\section*{Spatial correlation of potential noise from a dipole layer}

\subsection*{Statement}

Two quantum dots lie in the plane $z=0$ at the lateral positions $\mathbf R_1$ and $\mathbf R_2$, with separation $d=|\mathbf R_1-\mathbf R_2|$. Dipole fluctuators lie in the plane $z=h$, with $h>0$. The following premises define the model.

\begin{enumerate}
\item All of space is filled with a uniform, isotropic, linear dielectric of permittivity $\varepsilon$. Potentials follow the charges without delay and vanish at infinity.
\item Each fluctuator is a point dipole along $z$. Its moment $p_i(t)$ is that of the embedded charges, without the polarization charge of the dielectric. Each dot senses the potential at its own point.
\item The deviations $\delta p_i(t)=p_i(t)-\langle p_i\rangle$ are stationary, have zero mean and are independent for different fluctuators. The autocovariance of fluctuator $i$ is $K_i(\tau)=\langle\delta p_i(t+\tau)\,\delta p_i(t)\rangle$.
\item The lateral positions $\mathbf r_i$ are independent of one another and uniformly distributed, with mean areal density $n$. The functions $K_i$ are drawn independently of the positions from one distribution with mean $K(\tau)$, and $K(0)=\sigma_p^2$ is finite and positive.
\end{enumerate}

Angle brackets denote the average over the dynamics of the fluctuators at fixed positions and fixed $K_i$. The symbol $\mathrm E$ denotes the average over dynamics, positions and $K_i$ together. With $\delta\phi_a(t)$ the deviation of the potential at dot $a$ from its mean over the dynamics, the covariance functions are
\begin{equation}
C_{ab}(\tau)=\mathrm E\left[\delta\phi_a(t+\tau)\,\delta\phi_b(t)\right],\qquad a,b\in\{1,2\}.
\label{eq:defC}
\end{equation}

\textbf{Result.} Under these premises
\begin{equation}
C_{12}(\tau)=\rho(d)\,C_{11}(\tau),\qquad
\rho(d)=\left[1+\frac{d^2}{4h^2}\right]^{-3/2},
\label{eq:main}
\end{equation}
and the variance of the potential at either dot is
\begin{equation}
\sigma_\phi^2=C_{11}(0)=C_{22}(0)=\frac{n\,\sigma_p^2}{32\pi\,\varepsilon^2h^2}.
\label{eq:var}
\end{equation}
At $\tau=0$ the factor $\rho(d)$ is the correlation coefficient $C_{12}(0)/\sqrt{C_{11}(0)\,C_{22}(0)}$. It depends on the ratio $d/h$ alone: the density, the moments, the permittivity and the switching rates cancel.

\subsection*{Proof}

\textbf{Step 1: potential of one fluctuator.} A dipole of moment $\mathbf p$ at $\mathbf x'$ produces at $\mathbf x$ the potential $\mathbf p\cdot(\mathbf x-\mathbf x')/(4\pi\varepsilon|\mathbf x-\mathbf x'|^3)$. For a vertical dipole at height $h$ and a dot at height zero, the vertical component of $\mathbf x-\mathbf x'$ is $-h$. The deviation of the potential at dot $a$ is therefore
\begin{equation}
\delta\phi_a(t)=-\frac{1}{4\pi\varepsilon}\sum_i \delta p_i(t)\,g(\mathbf r_i-\mathbf R_a),
\qquad
g(\mathbf r)=\frac{h}{(r^2+h^2)^{3/2}} .
\label{eq:phi}
\end{equation}
The function $g$ is positive and depends on the length $r=|\mathbf r|$ alone. The minus sign is common to both dots and drops out of every product of two potentials.

\textbf{Step 2: average over the fluctuators.} Place $N$ fluctuators in a disc of area $A=N/n$ centred midway between the dots. The product of two potentials from Eq.~(\ref{eq:phi}) is a double sum over $i$ and $j$. For $i\neq j$, independence and zero mean give $\langle\delta p_i(t+\tau)\,\delta p_j(t)\rangle=0$. The terms with $i=j$ remain:
\begin{equation}
\langle\delta\phi_a(t+\tau)\,\delta\phi_b(t)\rangle
=\frac{1}{(4\pi\varepsilon)^2}\sum_{i=1}^{N}K_i(\tau)\,
g(\mathbf r_i-\mathbf R_a)\,g(\mathbf r_i-\mathbf R_b).
\label{eq:fixed}
\end{equation}
Since $K_i$ and $\mathbf r_i$ are independent, the average of each term is the product of two averages. The first is $K(\tau)$. The second is the integral of $g\,g$ over the disc divided by $A$. The sum has $N$ equal averages, and $N/A=n$, so that
\begin{equation}
\mathrm E\left[\delta\phi_a(t+\tau)\,\delta\phi_b(t)\right]_A
=\frac{n\,K(\tau)}{(4\pi\varepsilon)^2}
\int_A d^2r\; g(\mathbf r-\mathbf R_a)\,g(\mathbf r-\mathbf R_b).
\label{eq:disc}
\end{equation}

Now let $N$ and $A$ grow at fixed $n$ until the disc covers the plane. The integrand is positive, so the integral grows monotonically. By the Cauchy--Schwarz inequality it is bounded by the integral of $g^2$ over the plane, which is finite because $g^2$ falls as $r^{-6}$ at large $r$ and is bounded at small $r$. The limit therefore exists. Shifting the origin of the integration to $\mathbf R_a$ gives
\begin{equation}
C_{ab}(\tau)=\frac{n\,K(\tau)}{(4\pi\varepsilon)^2}\,J(|\mathbf R_b-\mathbf R_a|),
\qquad
J(d)=\int d^2r\; g(\mathbf r)\,g(\mathbf r-\mathbf d),
\label{eq:CJ}
\end{equation}
where $\mathbf d$ is a vector of length $d$ in the plane. Its direction does not matter, because $g$ is rotationally symmetric. All dependence on time sits in $K(\tau)$ and all dependence on separation in $J(d)$. Hence $C_{12}(\tau)=[J(d)/J(0)]\,C_{11}(\tau)$, and it remains to find $J$.

\textbf{Step 3: plane-wave form of the dipole profile.} The Fourier convention is
\begin{equation}
f(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,\hat f(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}.
\label{eq:ft}
\end{equation}
The claim of this step is that for every $H>0$
\begin{equation}
F_H(\mathbf r)\equiv\int\frac{d^2k}{(2\pi)^2}\,2\pi e^{-kH}\,e^{i\mathbf k\cdot\mathbf r}
=\frac{H}{(r^2+H^2)^{3/2}} .
\label{eq:FH}
\end{equation}
Let $\theta$ be the angle between $\mathbf k$ and $\mathbf r$. In polar coordinates $d^2k=k\,dk\,d\theta$. The factor $e^{-kH}$ makes the double integral absolutely convergent, so the integration over $k$ may be done first. With $\int_0^\infty k\,e^{-ka}\,dk=1/a^2$ for $\mathrm{Re}\,a>0$ and $a=H-ir\cos\theta$,
\begin{equation}
F_H(\mathbf r)=\frac{1}{2\pi}\int_0^{2\pi}\frac{d\theta}{(H-ir\cos\theta)^2}
=-\frac{\partial}{\partial H}\,\frac{1}{2\pi}\int_0^{2\pi}\frac{d\theta}{H-ir\cos\theta}.
\label{eq:angular}
\end{equation}
The derivative may stand outside the integral because the integrand is smooth in $H$ for $H>0$ and the range of $\theta$ is finite.

To evaluate the last integral, multiply numerator and denominator by $H+ir\cos\theta$. The part proportional to $\cos\theta$ changes sign under $\theta\to\pi-\theta$ and integrates to zero over a full period. The other part has period $\pi$, so its average over the circle equals its average over the interval from $-\pi/2$ to $\pi/2$. With $t=\tan\theta$, $\cos^2\theta=1/(1+t^2)$ and $d\theta=dt/(1+t^2)$,
\begin{equation}
\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}\frac{H\,d\theta}{H^2+r^2\cos^2\theta}
=\frac{1}{\pi}\int_{-\infty}^{\infty}\frac{H\,dt}{H^2t^2+H^2+r^2}
=\frac{1}{\sqrt{r^2+H^2}} .
\label{eq:avg}
\end{equation}
The last equality uses $\int_{-\infty}^{\infty}dt/(\alpha^2t^2+\beta^2)=\pi/(\alpha\beta)$ for positive $\alpha$ and $\beta$. Taking $-\partial/\partial H$ of the right side gives $H/(r^2+H^2)^{3/2}$, which proves Eq.~(\ref{eq:FH}).

\textbf{Step 4: the overlap integral.} Comparison of Eqs.~(\ref{eq:phi}) and (\ref{eq:FH}) shows that $g=F_h$, so $\hat g(\mathbf k)=2\pi e^{-kh}$. This function is square-integrable, and Plancherel's theorem applies. The shifted function $g(\mathbf r-\mathbf d)$ has the transform $\hat g(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf d}$. Since $g$ and $\hat g$ are real,
\begin{equation}
J(d)=\int\frac{d^2k}{(2\pi)^2}\,\hat g(\mathbf k)^2\,e^{i\mathbf k\cdot\mathbf d}
=2\pi\int\frac{d^2k}{(2\pi)^2}\,2\pi e^{-2kh}\,e^{i\mathbf k\cdot\mathbf d}
=2\pi F_{2h}(\mathbf d).
\label{eq:plancherel}
\end{equation}
The product of two factors $e^{-kh}$ has doubled the height. Equation~(\ref{eq:FH}) with $H=2h$ yields
\begin{equation}
J(d)=\frac{4\pi h}{(d^2+4h^2)^{3/2}}
=\frac{\pi}{2h^2}\left[1+\frac{d^2}{4h^2}\right]^{-3/2}.
\label{eq:J}
\end{equation}
At $d=0$ a direct integration confirms the prefactor. With $u=r^2$,
\begin{equation}
J(0)=\int_0^\infty\frac{2\pi r\,h^2\,dr}{(r^2+h^2)^3}
=\pi h^2\int_0^\infty\frac{du}{(u+h^2)^3}=\frac{\pi}{2h^2}.
\label{eq:J0}
\end{equation}

\textbf{Step 5: conclusion.} The ratio $J(d)/J(0)$ is the bracket in Eq.~(\ref{eq:J}), which proves Eq.~(\ref{eq:main}). Inserting $J(0)$ and $K(0)=\sigma_p^2$ in Eq.~(\ref{eq:CJ}) gives $\sigma_\phi^2=n\sigma_p^2\,\pi/(2h^2)/(16\pi^2\varepsilon^2)$, which is Eq.~(\ref{eq:var}). $\blacksquare$

Equation~(\ref{eq:plancherel}) has a geometric reading. As a function of $d$, the covariance has the profile of the potential of a single vertical dipole at height $2h$. The length that sets the decay of the correlation is thus twice the distance between layer and dots.

\subsection*{Consequences}

\textbf{Limits and inversion.} The coefficient equals one at $d=0$ and decreases monotonically with $d$. Expansion of Eq.~(\ref{eq:main}) for small and large separation gives
\begin{equation}
\rho(d)=1-\frac{3d^2}{8h^2}+O\!\left(\frac{d^4}{h^4}\right)\quad(d\to0),
\qquad
\frac{d^3}{h^3}\,\rho(d)\to 8\quad(d\to\infty).
\label{eq:limits}
\end{equation}
Setting $\rho=1/2$ gives the half-correlation distance
\begin{equation}
d_{1/2}=2h\sqrt{2^{2/3}-1}.
\label{eq:half}
\end{equation}
For $0<\rho<1$, Eq.~(\ref{eq:main}) can be solved for the height of the layer:
\begin{equation}
h=\frac{d}{2\sqrt{\rho^{-2/3}-1}} .
\label{eq:invert}
\end{equation}

\textbf{Difference and mean of the two potentials.} The difference $\delta\phi_1-\delta\phi_2$ has the variance $C_{11}(0)+C_{22}(0)-2C_{12}(0)$. The variance of the mean $(\delta\phi_1+\delta\phi_2)/2$ follows in the same way with a plus sign and a factor $1/4$. Hence
\begin{equation}
\sigma_-^2=2\,(1-\rho)\,\sigma_\phi^2,\qquad
\sigma_+^2=\frac{1+\rho}{2}\,\sigma_\phi^2 .
\label{eq:diff}
\end{equation}
The difference is quieter than a single dot when $2(1-\rho)<1$, that is, when $\rho>1/2$ or $d<d_{1/2}$. For small $d/h$, Eq.~(\ref{eq:limits}) turns the first relation into $\sigma_-\simeq(\sqrt3/2)(d/h)\,\sigma_\phi$: the difference noise grows linearly with the separation.

The noise of the difference rises from zero and crosses the single-dot level at $d_{1/2}=1.53\,h$, where $\rho$ has fallen to one half, while the noise of the mean decreases steadily. The curves show $\rho$, $\sigma_-/\sigma_\phi$ and $\sigma_+/\sigma_\phi$ against $d/h$, the only parameter on which they depend.

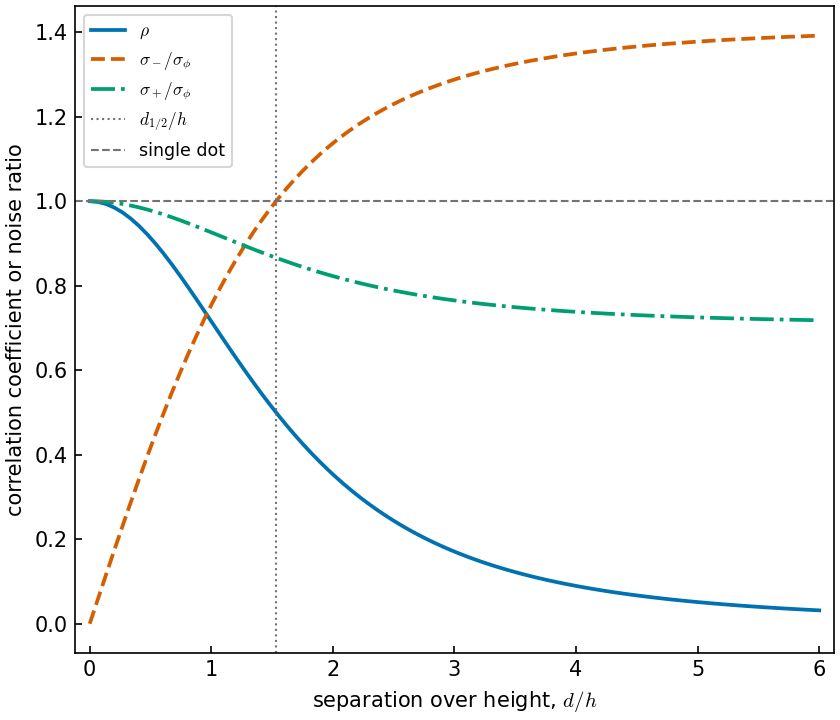

\textbf{Noise spectra.} Let $K(\tau)$ be integrable, and define two-sided spectra by
\begin{equation}
S_{ab}(\omega)=\int_{-\infty}^{\infty}C_{ab}(\tau)\,e^{i\omega\tau}\,d\tau .
\label{eq:spec}
\end{equation}
Since $\rho$ does not depend on $\tau$, Eq.~(\ref{eq:main}) gives
\begin{equation}
S_{12}(\omega)=\rho(d)\,S_{11}(\omega),\qquad
S_{-}(\omega)=2\,[1-\rho(d)]\,S_{11}(\omega),
\label{eq:Sdiff}
\end{equation}
where $S_-$ is the spectrum of the difference. The cross-spectrum is real, and its ratio to the single-dot spectrum is the same at every frequency at which $S_{11}$ is nonzero. A distribution of switching rates among the fluctuators changes the shape of $S_{11}(\omega)$ and leaves this ratio unchanged.

\textbf{Dynamical decoupling.} Let a qubit have an energy splitting that shifts by $\lambda\,\delta\phi_1(t)$, with a constant $\lambda$. Let ideal instantaneous $\pi$ pulses reverse the sign of the accumulated phase, as described by a switching function $y(t)=\pm1$ on $0<t<T$. The random phase and its variance are
\begin{equation}
\Theta_1=\frac{\lambda}{\hbar}\int_0^T y(t)\,\delta\phi_1(t)\,dt,
\qquad
\mathrm E[\Theta_1^2]=\frac{\lambda^2}{\hbar^2}\int_0^T\!\!\int_0^T
y(t)\,y(t')\,C_{11}(t-t')\,dt\,dt' .
\label{eq:phase}
\end{equation}
For a second qubit whose splitting shifts by $\lambda\,[\delta\phi_1(t)-\delta\phi_2(t)]$ under the same pulses, $C_{11}$ is replaced by $2(1-\rho)\,C_{11}$. The phase variance $\mathrm E[\Theta_-^2]$ of this qubit therefore obeys
\begin{equation}
\mathrm E[\Theta_-^2]=2\,[1-\rho(d)]\;\mathrm E[\Theta_1^2]
\label{eq:DD}
\end{equation}
for every pulse sequence. The number and timing of the pulses act on both qubits through the same double integral, and the separation enters as a prefactor.

\textbf{One configuration and the average.} The coefficient $\rho(d)$ belongs to the average over positions. For a fixed configuration, the coefficient follows from Eq.~(\ref{eq:fixed}) at $\tau=0$ and depends on the positions. With a single fluctuator, for example, $\delta\phi_1$ and $\delta\phi_2$ are both proportional to the same $\delta p(t)$ with factors of equal sign, and their coefficient is one at any separation.

The scatter between configurations can be computed for the single-dot variance. Assume for this purpose that all fluctuators have the same variance, $K_i(0)=\sigma_p^2$. For a fixed configuration the variance at dot 1 is
\begin{equation}
V=\frac{\sigma_p^2}{(4\pi\varepsilon)^2}\sum_{i=1}^N g(\mathbf r_i-\mathbf R_1)^2 .
\label{eq:V}
\end{equation}
This is a sum of $N$ independent, identically distributed terms, so its variance is $N$ times that of one term:
\begin{equation}
\mathrm{Var}\,V=\frac{\sigma_p^4}{(4\pi\varepsilon)^4}
\left[n\int_A g^4\,d^2r-\frac{n}{A}\left(\int_A g^2\,d^2r\right)^2\right].
\label{eq:VarV}
\end{equation}
Here the argument of $g$ is $\mathbf r-\mathbf R_1$. As $A\to\infty$ the second term vanishes, because the integral of $g^2$ stays finite. The first integral is, again with $u=r^2$,
\begin{equation}
\int g^4\,d^2r=\pi h^4\int_0^\infty\frac{du}{(u+h^2)^6}=\frac{\pi}{5h^6}.
\label{eq:g4}
\end{equation}
Division by the square of the mean, in which $n\int g^2\,d^2r=n\pi/(2h^2)$, gives the relative scatter
\begin{equation}
\frac{\sqrt{\mathrm{Var}\,V}}{\mathrm E[V]}=\sqrt{\frac{4}{5\pi\,n h^2}} .
\label{eq:scatter}
\end{equation}
The scatter falls as the number $nh^2$ of fluctuators in a square of side $h$ rises.

\subsection*{Numerical illustration}

Consider a model of a deep quantum well with the dipole layer at $h=100$~nm above the dots and neighbouring dots at $d=90$~nm. Then $d^2/(4h^2)=0.2025$, and Eq.~(\ref{eq:main}) gives
\begin{equation}
\rho=0.758.
\label{eq:num}
\end{equation}
The half-correlation distance is $d_{1/2}=153$~nm. The dots are closer than this, so the potential difference is quieter than the potential of one dot. From Eq.~(\ref{eq:diff}), $\sigma_-/\sigma_\phi=0.695$ and $\sigma_+/\sigma_\phi=0.938$. By Eq.~(\ref{eq:DD}), the phase variance of a qubit coupled to the difference is 0.483 times that of a qubit coupled with the same $\lambda$ to one dot, for any common pulse sequence.

Absolute values need three further parameters, all assumed: a relative permittivity of 12, a mean density of one fluctuator per square of side 100~nm, and an equal rms moment for every fluctuator, $\sigma_p=es$, with $e$ the elementary charge and $s=0.1$~nm. Equation~(\ref{eq:var}) then gives $\sigma_\phi=1.50$~$\mu$V at each dot, and the difference has $\sigma_-=1.05$~$\mu$V. For this density $nh^2=1.0$, and Eq.~(\ref{eq:scatter}) gives a relative scatter of 0.50 for the single-dot variance between configurations. The coefficient $\rho$ in Eq.~(\ref{eq:num}) uses none of the three assumed parameters.